Copper bonding run, calculated for long voids left in the interface. The baseline is 200 °C and 1 MPa. Two ways to speed it up: 15 °C more heat, or a hundred times the pressure. I'm assuming the press can't give both at once.

In panel (b), heat gives the same saving for every void: the yellow line is flat at 0.45. Pressure does almost nothing for the smallest voids, then improves steadily until it beats heat to the right of the dotted line. But in panel (a) the curves cross at only about half that area. Why two different break-even sizes?

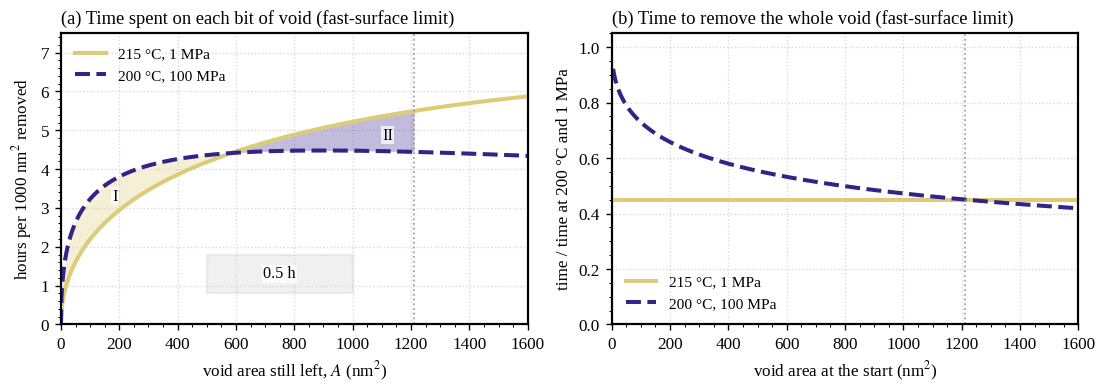

First, the crossing in (a). Atoms leave the bonded interface and fill the void, driven by the applied pressure $P$ plus the void's own suction $s=\sqrt{Wg/A}$. Here $A$ is the cross-section of half a void, $W=2.5$ J/m² the work of adhesion and $g=1.5$ J/m² the side-wall energy. Heat multiplies the rate, while pressure only adds to a suction that grows as the void shrinks. They should tie when

$$\frac{100+s}{1+s}=\frac{1}{0.45},$$

with $s$ in MPa. That gives $s=44/0.55=80$ MPa, so

$$A=\frac{Wg}{s^2}=\frac{3.75}{(8.0\times10^{7})^2}\ \text{m}^2\approx590\ \text{nm}^2.$$

Check against (a): yes, that's where the curves cross.

So the crossing compares speeds at one moment, and (b) compares whole removals. A large void has to pass through every smaller size on its way out. Under pressure it gains time in region II, then gives time back in region I. The dotted line marks the starting size at which the two regions are equal.

Which suggests a third option: press first, then release and heat at the crossing. For a void starting on the dotted line, how much would that save? The grey box is worth 0.5 h. Region II is nearly a triangle, about as tall at its right edge as the box and a quarter wider:

$$\tfrac12\times1.25\times0.5\ \text{h}\approx0.3\ \text{h}.$$

Slightly more, since its upper edge bulges. The area under the yellow curve up to the dotted line is about 5 h, so switching saves only some 6 or 7%, and that's with an instant change of conditions.

My choice, then:

- **Void starts below the crossing:** heat throughout.
- **Starts above it, one setting only:** heat up to the dotted line, pressure beyond.
- **Starts above it, switching is quick:** pressure first, heat to finish.

Before using these sizes on a real press, I'd need the activation energy of interface diffusion. It sets the 0.45, and the 1.1 eV used here is rough. Repeating the sum with 0.9 eV puts the crossing near 320 nm²; with 1.3 eV, near 990 nm². The dotted line moves the same way. Hours and sizes also assume that surface diffusion keeps each void in its lowest-energy shape, which is only approximate for clean copper.